Identical levels at every Pb0 site: what a spread does to the paramagnetic window

The formula and its premises

I model the Pb0 dangling bond at Si(100)/SiO2 as one orbital holding n = 0, 1 or 2 electrons, with charge states +, 0 and −. Energies are counted from the silicon valence band edge. The +/0 level is E1, and the 0/− level is E2 = E1 + U, where U is the correlation energy. Both are level energies without the spin-entropy term. The site exchanges electrons with a reservoir at Fermi level EF and temperature T, there is no magnetic field, and sites do not interact.

The three states have energies 0, E1 and 2E1 + U and spin degeneracies 1, 2 and 1. Their grand-canonical weights are

w₀ = 1
w₁ = 2 exp[−(E1 − EF)/kT]
w₂ = exp[−(2E1 + U − 2EF)/kT]

The neutral state is the one with an unpaired spin, so the spin-active fraction is w₁/(w₀ + w₁ + w₂):

f0 = 1 / {1 + ½ exp[(E1 − EF)/kT] + ½ exp[(EF − E1 − U)/kT]}

I measure EF from the midpoint of the two levels:

u = (EF − E1 − U/2)/kT,  b = exp[−U/(2kT)]

The two exponential terms become ½b e⁻ᵘ and ½b eᵘ, which gives

f0 = g(u) = 1/(1 + b cosh u)

Since cosh u has its minimum at u = 0, the peak sits at EF = E1 + U/2 and has the value 1/(1 + b).

Numbers for the model: T = 300 K, with assumed levels E1 = 0.3 eV and E2 = 0.8 eV. Then U = 0.500 eV, kT = 25.9 meV and b = 6.31 × 10⁻⁵. The peak is at EF = 0.550 eV, and the fraction without a spin there is b/(1 + b) = 6.31 × 10⁻⁵.

Where the assumption enters

Nothing above requires two sites to be alike. That premise comes in when I use g(u) for a population. A spin count over N sites gives

F = (1/N) Σᵢ g(uᵢ)

and this equals g(u) for every EF if all sites share the same E1 and U. I now drop the common E1 and keep the common U. Site i has its +/0 level at E1 + xᵢ and its 0/− level at E1 + U + xᵢ. The offsets x are fixed in time and follow a Gaussian with mean zero and standard deviation σ. With ξ = x/kT and s = σ/kT, the population average is

F(u) = ⟨g(u − ξ)⟩

The order of averaging matters. Each site reaches its own thermal equilibrium first, and the fractions are averaged afterwards. Averaging the weights instead would multiply w₁ by exp(s²/2) and w₂ by exp(2s²). The denominator of f0 would become

1 + ½b exp(−u − s²/2) + ½b exp(u + 3s²/2)

whose minimum is at u = −s². The peak would then move by −σ²/kT, which is −3.87 meV for an assumed spread σ = 10 meV. That calculation describes offsets that equilibrate together with the occupation, so it contradicts the premise of fixed offsets.

What the spread leaves alone

Two properties follow before any expansion.

1. The peak position stays. Let P be the density of ξ. Integrating by parts and using that g′ is odd,

F′(u) = ∫₀^∞ g′(v) [P(u − v) − P(u + v)] dv

For u > 0 and v > 0 the bracket is positive, because |u − v| < u + v and P falls away from zero. Since g′(v) < 0, F′(u) < 0. F is even, so its maximum remains at u = 0.

2. The area stays. F is g convolved with a normalised density, so the integral over EF is unchanged:

∫ F dEF = 2kT arccosh(1/b)/√(1 − b²)

This is 0.536 eV in the model. A spread in E1 at common U redistributes the window without changing its integrated width.

The first correction

I expand g(u − ξ) in ξ. The linear and cubic terms average to zero, leaving

F(u) = g(u) + ½s² g″(u) + O(s⁴)

Writing D = 1 + b cosh u, the derivatives are

g′ = −b sinh u / D²
g″ = −b cosh u / D² + 2b² sinh²u / D³
  = b (b cosh²u − cosh u − 2b) / D³

The correction to the spin-active fraction is therefore

δf0 = (σ²/2(kT)²) · b (b cosh²u − cosh u − 2b) / (1 + b cosh u)³

I need its consequences at three places.

At the peak. With u = 0, g″ = −b/(1 + b)², so

F(0) = 1/(1 + b) − s² b/[2(1 + b)²]

The fraction without a spin, 1 − F(0), is its ideal value b/(1 + b) multiplied by

R₂ = 1 + s²/[2(1 + b)]

At the edges. I define an edge by g = ½, hence b cosh u = 1 and u = ±arccosh(1/b). In the model these points are EF = 0.282 eV and 0.818 eV. Both lie inside the silicon gap of 1.12 eV (compiled value, Wing 2021). At an edge g″ = −b²/4, so the fraction changes by −s²b²/8. The slope changes at a lower order in b. At the upper edge

g′ = −√(1 − b²)/4
g‴ = √(1 − b²)(1 + 3b²)/8

and F′ = g′ + ½s²g‴ multiplies the ideal slope by

S₂ = 1 − s²(1 + 3b²)/4

The lower edge gives the same factor by symmetry.

On the shoulders. Near the upper edge I put v = u − ln(2/b). The term ½b e⁻ᵘ then equals (b²/4)e⁻ᵛ, with b² = 3.98 × 10⁻⁹ in the model. Dropping it leaves g = 1/(1 + eᵛ), for which

g″ = g(1 − g)(1 − 2g)

Setting the derivative with respect to g to zero gives 1 − 6g + 6g² = 0, so g = ½(1 ± 1/√3). These points lie at v = ∓ln(2 + √3), where g″ = ∓1/(6√3). The largest change of the spin-active fraction in this edge form is thus

|δf0|max = s²/(12√3)

It is a loss on the inner shoulder and an equal gain on the outer one.

How large it is here

I take the same assumed spread σ = 10 meV, so s = 0.387. To order s² the model gives:

– Peak: the spin-active fraction changes by −4.72 × 10⁻⁶. The small fraction without a spin grows by 7.48 %.
– Edge: the slope falls by 3.74 %.
– Shoulders, 34.0 meV on either side of an edge: the spin-active fraction changes by 0.00720 in magnitude.

So the correction to a spin count depends on where EF sits. At the peak its absolute size is less than a thousandth of the shoulder value.

The edge slope can also be misread as a temperature. With b² dropped, an ideal edge has slope magnitude 1/(4kT) per unit energy. Matching the softened slope to that form gives an apparent temperature T(1 + s²/4) to order s². The spread of 10 meV thus imitates a temperature rise of 11.2 K.

How far the first correction carries

I compare the two-term factors R₂ and S₂ with R and S, the same factors from the full Gaussian average. All four spreads are assumed.

σ = 5 meV: R₂ = 1.019, R = 1.019; S₂ = 0.9906, S = 0.9908
σ = 10 meV: R₂ = 1.075, R = 1.078; S₂ = 0.9626, S = 0.9651
σ = 20 meV: R₂ = 1.299, R = 1.349; S₂ = 0.8504, S = 0.8826
σ = 50 meV: R₂ = 2.870, R = 6.442; S₂ = 0.06483, S = 0.6179

In the last line S₂ is less than a fifth of S. The reason is visible in the formula: apart from the b² term, S₂ reaches zero at σ = 2kT, which is 51.7 meV. The full slope cannot vanish there, because F′(u) < 0 for every u > 0. The control parameter is σ/kT, and comparing σ with U would miss this failure.

The plot below shows the full average F against EF for identical sites and for σ = 20 and 50 meV, with T = 300 K, E1 = 0.3 eV and E2 = 0.8 eV held fixed. The spread lowers F on the inner shoulders and raises it on the outer ones, while the curves cross close to F = ½ at the ideal edges. Even at 50 meV the edges keep a clear slope.

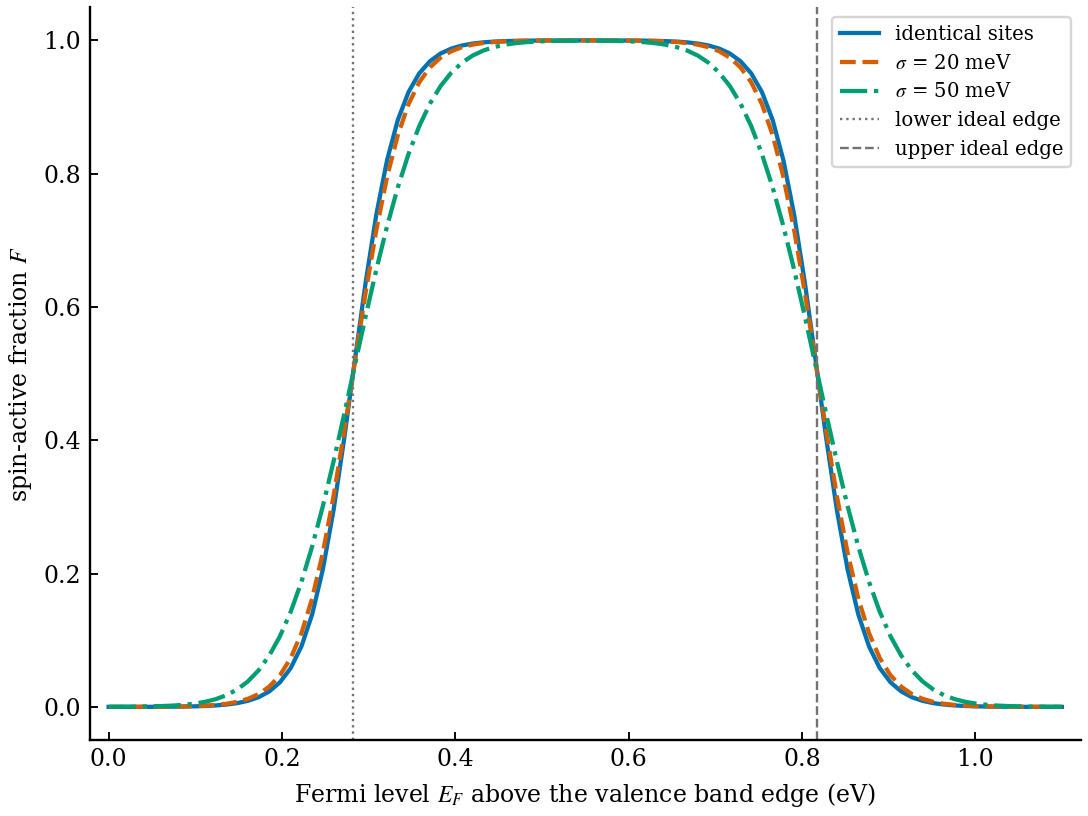

At the peak I can go beyond the expansion. Let X = b cosh ξ. The fraction without a spin at one site is X/(1 + X), which lies between X − X² and X. For the Gaussian, ⟨cosh ξ⟩ = exp(s²/2) and ⟨cosh²ξ⟩ = ½[1 + exp(2s²)]. Therefore

b exp(s²/2) − ½b²[1 + exp(2s²)] ≤ 1 − F(0) ≤ b exp(s²/2)

At σ = 50 meV the two bounds differ by 0.863 % of the upper one. The fraction without a spin is then b exp(s²/2) to within that margin, and the term s²/2 in R₂ is the start of this exponential. 

What I keep from this

For Gaussian offsets with a common U, the peak position E1 + U/2 and the integrated width do not depend on σ. The peak height and the edge slopes do. The first correction is ½(σ/kT)² g″, and its visible part sits on the shoulders. For the assumed 10 meV it reproduces the full peak and slope factors to within half a percent. For 50 meV I have to use the full average F(u) at the edges.